# Spin Hall plateau of a gapped Dirac cone: the zero-temperature assumption

The intrinsic spin Hall conductivity of a Dirac system with a spin-orbit gap has a plateau of $2e^2/h$ while the Fermi level lies in the gap, and it decays as $1/|E_F|$ outside. Both statements assume a sharp Fermi step. This page shows where that step enters, derives the first thermal correction on each branch, and evaluates it for a model graphene channel with an intrinsic mass of microelectronvolt size.

## Model and conventions

Near valley $\tau=\pm1$, electrons of spin $s=\pm1$ obey

$$H=\hbar v(\tau k_x\sigma_x+k_y\sigma_y)+\tau s\Delta\,\sigma_z,\qquad \Delta>0 .$$

The Pauli matrices act on the two sublattices, and $s$ is conserved. The energies are $\pm\varepsilon$ with $\varepsilon=\sqrt{(\hbar vk)^2+\Delta^2}$, so the full gap is $2\Delta$.

- "Intrinsic" means the Berry-curvature contribution of the clean bands. Scattering terms are left out.
- $\sigma_{SH}=\sigma_{xy}^{\uparrow}-\sigma_{xy}^{\downarrow}$ is a difference of charge Hall conductivities, without a factor $\hbar/2e$. The overall sign is chosen so that $\sigma_{SH}>0$.
- $\mu$ is the chemical potential measured from midgap. At $T=0$ it equals $E_F$.
- $v$ and $\Delta$ do not depend on temperature.

## Where the assumption enters

With $\Omega=i(\langle\partial_{k_x}u|\partial_{k_y}u\rangle-\langle\partial_{k_y}u|\partial_{k_x}u\rangle)$, the Berry curvatures of the upper and lower bands are

$$\Omega_\pm=\mp\frac{s\,\Delta(\hbar v)^2}{2\varepsilon^3}.$$

The valley index has dropped out because $\tau^2=1$. The two valleys therefore add, while the two spins have opposite signs. Each cone contributes $(e^2/\hbar)\int d^2k/(2\pi)^2\,(f_+\Omega_++f_-\Omega_-)$, where $f_\pm=f(\pm\varepsilon)$ are the Fermi occupations. Using $(\hbar v)^2k\,dk=\varepsilon\,d\varepsilon$ and collecting four equal contributions to the spin difference gives

$$\sigma_{SH}=\frac{2e^2}{h}F,\qquad F(\mu,T)=\Delta\int_\Delta^\infty\frac{f(-\varepsilon)-f(\varepsilon)}{\varepsilon^2}\,d\varepsilon .$$

Up to here the temperature is arbitrary. **The assumption enters now**: at $T=0$ the numerator is 1 for $\varepsilon>|\mu|$ and 0 for $\varepsilon<|\mu|$. Hence

$$F_0(\mu)=\frac{\Delta}{\max(\Delta,|\mu|)},$$

which is the plateau together with the metallic decay.

To see what a smooth step does, integrate $F$ by parts:

$$F(\mu,T)=\int_{-\infty}^{\infty}\left(-\frac{\partial f}{\partial E}\right)F_0(E)\,dE .$$

Temperature averages the zero-temperature curve over a window of width set by $k_BT$. The plateau is the maximum of $F_0$, so averaging lowers it. On the metallic branch $F_0$ is convex, so averaging over a window that stays on this branch raises it.

$k_BT/\Delta$ is varied in the plot of the full integral $F$, with $\mu$ held fixed at 0, $2\Delta$ and $4\Delta$. The curve for $\mu=0$ falls from the plateau, while the other two first rise above their zero-temperature values 1/2 and 1/4. The curve for $\mu=2\Delta$ turns down again once the thermal window extends well beyond the metallic branch.

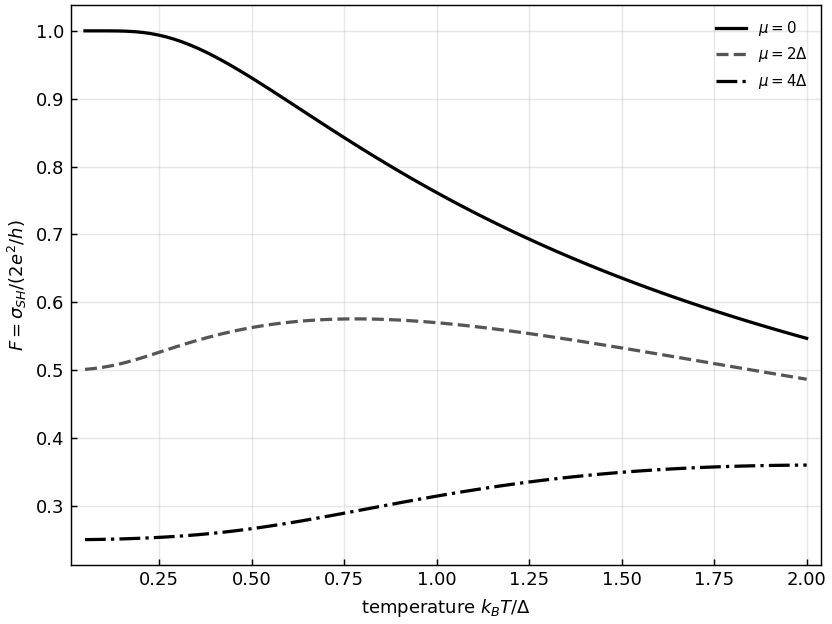

## First correction on the plateau

Take a neutral sheet. The spectrum is symmetric, so $\mu=0$ at every temperature and $f(-\varepsilon)-f(\varepsilon)=1-2/(e^{\varepsilon/k_BT}+1)$. Write $d=\Delta/k_BT$ and substitute $\varepsilon=\Delta+uk_BT$:

$$1-F=\frac{2e^{-d}}{d}\int_0^\infty\frac{e^{-u}\,du}{(1+u/d)^2\,(1+e^{-d-u})}.$$

The remaining integral tends to 1 as $d\to\infty$. For $k_BT\ll\Delta$ the first correction is therefore

$$\boxed{F\simeq1-\frac{2k_BT}{\Delta}\,e^{-\Delta/k_BT}}$$

The exponential reflects thermally excited carriers. The factor $k_BT/\Delta$ appears because $F_0$ falls continuously from 1 at the band edge. The integral is smaller than 1 for every $d>0$, so the boxed correction is also an upper bound on the loss.

## First correction on the metallic branch

Hold $\mu$ fixed with $k_BT\ll|\mu|-\Delta$. The thermal window then lies on the branch $F_0=\Delta/|E|$, apart from exponentially small tails. Expand $F_0$ about $\mu$. The linear term vanishes because the window is even in $E-\mu$. The quadratic term uses $F_0''(\mu)=2\Delta/|\mu|^3$ and the mean square width $\pi^2(k_BT)^2/3$:

$$\boxed{F\simeq\frac{\Delta}{|\mu|}\left[1+\frac{\pi^2}{3}\left(\frac{k_BT}{\mu}\right)^2\right]}$$

## Size in the graphene model

Take an assumed mass $\Delta=$ 20 μeV. The results below belong to this model.

For the neutral sheet at low temperature:

| $T$ (K) | $\Delta/k_BT$ | First correction to $1-F$ | Full integral for $1-F$ |
|---|---|---|---|
| 0.02 | 11.6 | 1.57 × 10⁻⁶ | 1.35 × 10⁻⁶ |
| 0.05 | 4.64 | 0.00415 | 0.00300 |
| 0.1 | 2.32 | 0.0846 | 0.0469 |

At 300 K the ratio $k_BT/\Delta$ is 1290. The premise $k_BT\ll\Delta$ is violated, and the boxed plateau correction exceeds 1. The opposite limit is needed. Two integrations by parts of $F=d\int_d^\infty x^{-2}\tanh(x/2)\,dx$ give, for $d\to0$,

$$F\simeq\frac{\Delta}{2k_BT}\left[\ln\frac{k_BT}{\Delta}+1+C\right],$$

$$C=\int_0^\infty\ln x\;\tanh\frac x2\;\mathrm{sech}^2\frac x2\,dx .$$

Numerically, $C=$ 0.484. The full integral leaves $F=$ 0.00335, or 0.335 percent of the plateau. At this temperature the thermal correction removes nearly the whole zero-temperature answer.

A doped sheet behaves differently. For an assumed $\mu=$ 0.4 eV at the same temperature, the first correction raises $F$ by 1.37 percent of its zero-temperature value, and the full integral raises it by 1.47 percent. The quantity being corrected is itself small: $\Delta/|\mu|=$ 5.00 × 10⁻⁵.

The comparison that matters thus depends on the branch. The plateau requires $k_BT\ll\Delta$, whereas the metallic formula requires $k_BT\ll|\mu|-\Delta$. For a fixed electric field, the intrinsic transverse spin current is proportional to $\sigma_{SH}$ and hence to $F$. An estimate of this current for the neutral channel at 300 K must therefore use the thermal integral in place of the plateau value.